\section*{Tank noise in a 5 GHz LC oscillator: what changes the phase noise?}

\subsection*{Model}
A parallel tank with inductance $L$, capacitance $C$ and resistance $R$ oscillates as $v=V_0\cos\theta$, with $\theta=\omega_0t+\phi$, $\omega_0=1/\sqrt{LC}$ and quality factor $Q=\omega_0RC$. We assume a noiseless sustaining circuit that supplies a current of amplitude $I_1=V_0/R$ in phase with $v$ and restores the amplitude without shifting the phase. The thermal current of $R$ is white, with one-sided density $S_i=4k_BT/R$, so $\langle i(t)i(t')\rangle=(S_i/2)\,\delta(t-t')$.

\subsection*{Formula}
A small injected charge $\delta q$ shifts the phase by $\Gamma(\theta)\,\delta q/q_{\max}$, where $q_{\max}=CV_0$; this defines the impulse sensitivity function $\Gamma$. The charge moves $v$ by $\delta q/C$ and leaves the inductor current $i_L=V_0\sin\theta/(\omega_0L)$ unchanged. Differentiating $\tan\theta=\omega_0Li_L/v$ gives $\Gamma=-\sin\theta$, so $\Gamma_{\mathrm{rms}}^2=1/2$.

For weak noise the shifts add up to a Gaussian random walk, whose variance after a time $\tau$ spanning many periods is
\begin{equation}
\sigma^2=\frac{S_i}{2q_{\max}^2}\int_0^\tau\Gamma^2\,dt
=\frac{\Gamma_{\mathrm{rms}}^2S_i}{2q_{\max}^2}\,\tau\equiv2D\tau .
\end{equation}
Hence $e^{j\phi}$ has the autocorrelation $e^{-\sigma^2/2}=e^{-D|\tau|}$. Its Fourier transform, $2D/(D^2+\Delta\omega^2)$, is the phase noise $\mathcal{L}$: the power per hertz in one sideband at angular offset $\Delta\omega$, relative to the total signal power. For $D\ll\Delta\omega\ll\omega_0$,
\begin{equation}\label{eq:isf}
\mathcal{L}=\frac{\Gamma_{\mathrm{rms}}^2S_i}{2q_{\max}^2\Delta\omega^2}
=\frac{k_BT}{RC^2V_0^2\Delta\omega^2}.
\end{equation}

\subsection*{Question}
Take $T=300$ K and an offset of 1 MHz, with assumed model values $L=1$ nH, $Q=10$ and $V_0=0.5$ V. Then $C=1.01$ pF, $R=314\ \Omega$ and $D=25.7\ \mathrm{s}^{-1}$, which meets the condition above. At fixed carrier frequency and offset, how does $\mathcal{L}$ respond to each change?
\begin{enumerate}
\item[(a)] $T$ rises by one third at fixed $R$, $C$ and $V_0$.
\item[(b)] $V_0$ doubles in the same tank.
\item[(c)] $R$ doubles at fixed $C$ and $V_0$.
\item[(d)] $R$ doubles at fixed $C$ and $I_1$.
\item[(e)] $C$ doubles ($L$ halves) at fixed $R$ and $V_0$.
\item[(f)] $C$ doubles ($L$ halves) at fixed $Q$ and $V_0$.
\end{enumerate}

\subsection*{Reasoning}
The waveform stays sinusoidal, so $\Gamma_{\mathrm{rms}}$ is unchanged and $\mathcal{L}$ follows $S_i/q_{\max}^2$.
\begin{enumerate}
\item[(a)] Stronger noise acts on the same charge swing: $\mathcal{L}$ rises by the factor $4/3$.
\item[(b)] The swing doubles, halving every phase kick: factor $1/4$.
\item[(c)] The larger resistance halves $S_i$: factor $1/2$.
\item[(d)] $S_i$ halves and $V_0=I_1R$ doubles, combining (b) and (c): factor $1/8$.
\item[(e)] The swing doubles at the same voltage and noise: factor $1/4$.
\item[(f)] The swing doubles, but $R=Q/(\omega_0C)$ halves and doubles $S_i$: factor $1/2$.
\end{enumerate}

\subsection*{Calculation}
The table evaluates Eq.~\eqref{eq:isf} as $10\log_{10}(\mathcal{L}\cdot1\,\mathrm{Hz})$ in dBc/Hz, together with the tank dissipation $P=V_0^2/(2R)$.

\begin{center}
\begin{tabular}{lrrrr}
Case & $Q$ & $P$ (mW) & $\mathcal{L}$ (dBc/Hz) & Change (dB)\\
\hline
Baseline & 10 & 0.398 & $-118.9$ & \\
(a) & 10 & 0.398 & $-117.6$ & $+1.25$\\
(b) & 10 & 1.59 & $-124.9$ & $-6.02$\\
(c) & 20 & 0.199 & $-121.9$ & $-3.01$\\
(d) & 20 & 0.796 & $-127.9$ & $-9.03$\\
(e) & 20 & 0.398 & $-124.9$ & $-6.02$\\
(f) & 10 & 0.796 & $-121.9$ & $-3.01$
\end{tabular}
\end{center}

The changes match the predicted factors. In terms of $P$ and $Q$, Eq.~\eqref{eq:isf} reads
\begin{equation}
\mathcal{L}=\frac{k_BT}{2P}\left(\frac{\omega_0}{Q\,\Delta\omega}\right)^2 .
\end{equation}
At fixed $T$ and $Q$, the product $\mathcal{L}P$ is therefore constant: (b) and (f) buy lower noise with proportionally more power. Case (e) gains as much as (b) at unchanged power because it doubles $Q$.

Tanks with $Q=10$ and $Q=20$ are compared in the figure, which plots $\mathcal{L}$ against $P$ at $T=300$ K and an offset of 1 MHz from the 5 GHz carrier. Both lines fall by 3.01 dB per doubling of $P$: the baseline, (f) and (b) lie on the upper one, while (c), (e) and (d) lie on the line for doubled $Q$, 6.02 dB lower. Only the warmer tank (a) lies off both lines, 1.25 dB above the baseline.

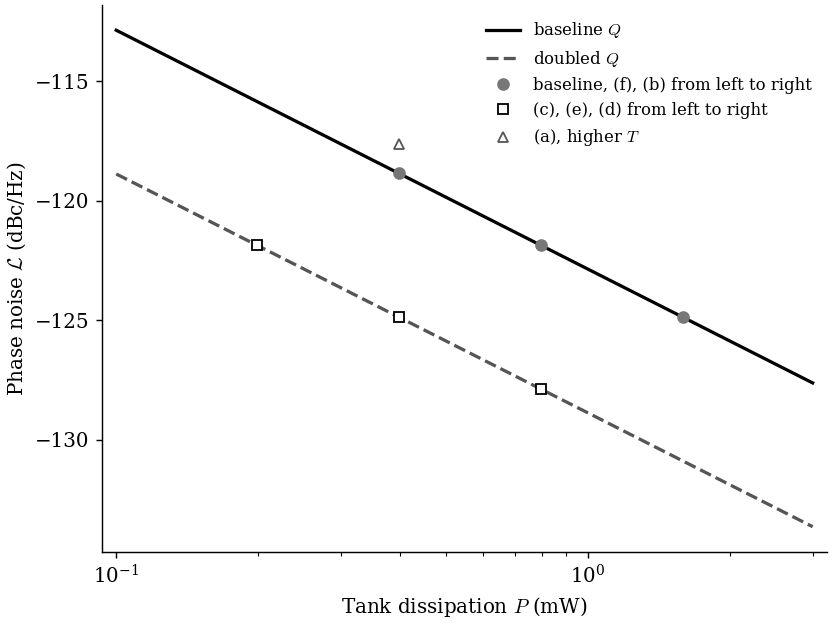

